Dear colleague,

Suppose that in your low-use development chamber, where gas costs more than time, you double one quantity and readjust the fluorine flow for the cheapest clean. Which way do the F density, the duration, the flow and the cost move, and by how much? And what do you lose by holding the flow fixed?

**Premises.** Take a well-mixed chamber whose F density $n$ follows without delay the freely adjustable flow $G$, counted in F atoms per second:

$$G=(L+kA)\,n+Kn^2 .$$

Here $Ln$ is the first-order loss to pump and walls, $kAn$ the consumption by deposit of area $A$, and $Kn^2$ the volume recombination loss. The positive coefficients $L$, $k$ and $K$ stay constant during a clean. You pay $c_g$ per atom supplied and $c_t$ per second until the last deposit is gone.

**The cheapest recipe.** Let patch $i$ have area $A_i$ and need $\sigma_i$ atoms per unit area. It clears when the exposure $x=\int n\,dt$ reaches $\sigma_i/k$. Thus $A$ is a function of $x$, and every recipe must deliver the same exposure $D=\sigma_{\max}/k$. The deposit consumes $M=\int_0^D kA\,dx=\sum_i\sigma_iA_i$ atoms. With $dt=dx/n$, the cost $C=\int(c_gG+c_t)\,dt$ becomes

$$C=c_g(M+LD)+\int_0^D\left(c_gKn+\frac{c_t}{n}\right)dx .$$

Completing the square gives

$$C=C^*+\int_0^D\left(\sqrt{c_gKn}-\sqrt{c_t/n}\right)^2dx, \tag{1}$$

$$C^*=c_g(M+LD)+2D\sqrt{c_gc_tK}.$$

The cost is least when the square vanishes throughout. The optimal density, duration and flow are therefore

$$n^*=\sqrt{\frac{c_t}{c_gK}},\qquad T^*=\frac{D}{n^*},\qquad G^*=(L+kA)\,n^*+\frac{c_t}{c_g}.$$

The density is constant, and the flow steps down by $kA_in^*$ when patch $i$ clears. Since $c_gKn^{*2}=c_t$, the recombined gas costs as much as the time. The cost shares of deposit, first-order loss and time,

$$s_M=\frac{c_gM}{C^*},\qquad s_L=\frac{c_gLD}{C^*},\qquad s_t=\frac{c_tT^*}{C^*},$$

thus obey $s_M+s_L+2s_t=1$.

**A model chamber.** All parameters here are assumed: $L$ = 0.5 m³/s, $k$ = 1 m/s and $K$ = 10⁻²² m⁶/s. A thin patch has $A_1$ = 0.8 m² and $\sigma_1$ = 10²³ m⁻², and a thick one has $A_2$ = 0.2 m² and $\sigma_2$ = 3 × 10²³ m⁻². In arbitrary cost units, $c_g$ = 10⁻²² per atom and $c_t$ = 0.01 per second.

The shares are $s_M$ = 0.400, $s_L$ = 0.429 and $s_t$ = 0.0857. The gas bill is 10.7 times the time bill.

**Predictions by reasoning.**

1. *Double the gas price.* Recombination is now dearer, so you should clean more gently: $n^*$ falls by a factor $\sqrt2$, the duration grows by that factor, and the flow falls. The shares $s_M$ and $s_L$ cost twice as much, the rest $\sqrt2$ times as much. The fractional cost rise is $1-(4-2\sqrt2)s_t$, or 90.0%.

2. *Double the price of time.* The density rises by a factor $\sqrt2$, the duration shrinks by that factor, and the flow rises. The cost of the shares $s_M$ and $s_L$ is unchanged, so the fractional rise is $2(\sqrt2-1)s_t$, or 7.1%.

3. *Double $K$.* The density falls by a factor $\sqrt2$ and the duration grows by that factor. You should answer this stronger loss with a **lower** flow: the recombination rate stays at $c_t/c_g$, while the first-order terms fall with $n^*$. Because $C^*$ contains $c_t$ and $K$ as a product, the cost rises as in case 2.

The cost $C$ of a clean at constant density is plotted against that density, in units of the original $n^*$ = 1.00 × 10²¹ m⁻³, for the model chamber and with either $c_t$ or $K$ doubled while all else is held fixed. Doubling $c_t$ moves the minimum up to $\sqrt2\,n^*$, and doubling $K$ moves it down to $n^*/\sqrt2$. Yet both raise the least cost by the same amount, from 35 to 37.5 cost units.

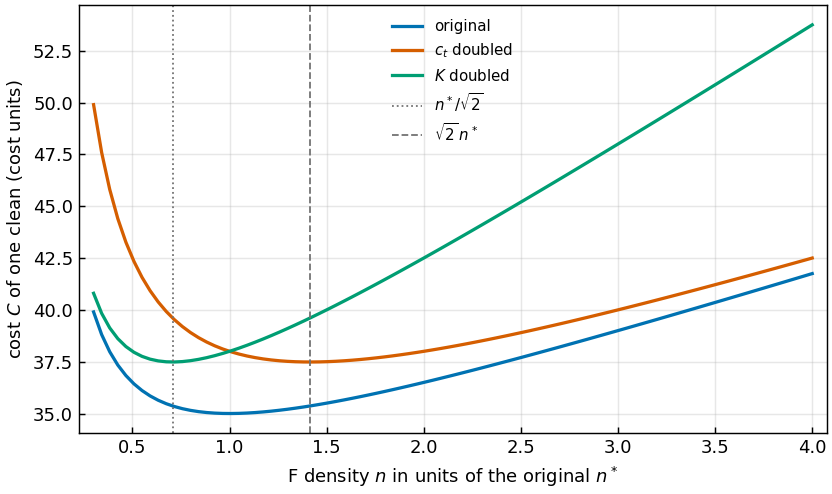

4. *Double $L$.* The loss $LD$ is the same for every recipe, so hurrying cannot reduce it. Density and duration stay put, and the flow rises by the original $Ln^*$. The fractional cost rise is $s_L$, or 42.9%.

5. *Double $k$.* The density stays put, the required exposure and the duration halve, and the flow rises by the original $kAn^*$. Every cost except $c_gM$ halves, so the fractional saving is $(1-s_M)/2$, or 30.0%.

**The calculation.** The two stages last $t_1=\sigma_1/(kn^*)$ and $t_2=(\sigma_2-\sigma_1)/(kn^*)$. Their flows $G_1$ and $G_2$ follow from the balance with $A=A_1+A_2$ and $A=A_2$. Summing the bill directly, $C^*=c_g(G_1t_1+G_2t_2)+c_t(t_1+t_2)$, confirms the five predictions:

| Doubled | $n^*$ (m⁻³) | $T^*$ (s) | $G_1$ (s⁻¹) | $G_2$ (s⁻¹) | $C^*$ | Cost change (%) |
|---|---|---|---|---|---|---|
| nothing | 1.00 × 10²¹ | 300 | 1.60 × 10²¹ | 8.00 × 10²⁰ | 35 | 0 |
| $c_g$ | 7.07 × 10²⁰ | 424 | 1.11 × 10²¹ | 5.45 × 10²⁰ | 66.5 | 90.0 |
| $c_t$ | 1.41 × 10²¹ | 212 | 2.32 × 10²¹ | 1.19 × 10²¹ | 37.5 | 7.1 |
| $K$ | 7.07 × 10²⁰ | 424 | 1.16 × 10²¹ | 5.95 × 10²⁰ | 37.5 | 7.1 |
| $L$ | 1.00 × 10²¹ | 300 | 2.10 × 10²¹ | 1.30 × 10²¹ | 50 | 42.9 |
| $k$ | 1.00 × 10²¹ | 150 | 2.60 × 10²¹ | 1.00 × 10²¹ | 24.5 | -30.0 |

**Holding the flow fixed.** Return to the original parameters and keep $G_1$ after the thin patch clears. The density becomes $un^*$, where

$$b\,un^*+K(un^*)^2=G_1,\qquad b=L+kA_2 .$$

The left side increases with $u$, equals $G_2$ at $u=1$, and exceeds $uG_2$ for $u>1$. Hence $1<u<G_1/G_2$, and the clean ends sooner. By (1) it also costs more:

$$\Delta C=c_tt_2\,\frac{(u-1)^2}{u}.$$

This grows with $u$ for $u>1$, so inserting $G_1/G_2$ = 2 bounds the penalty by 2.86% before you solve anything. The positive root is

$$u=\frac{\sqrt{b^2+4KG_1}-b}{2Kn^*},$$

which equals 1.82. In this model, omitting the step shortens your clean from 300 s to $t_1+t_2/u$ = 210 s and raises its cost by 2.09%.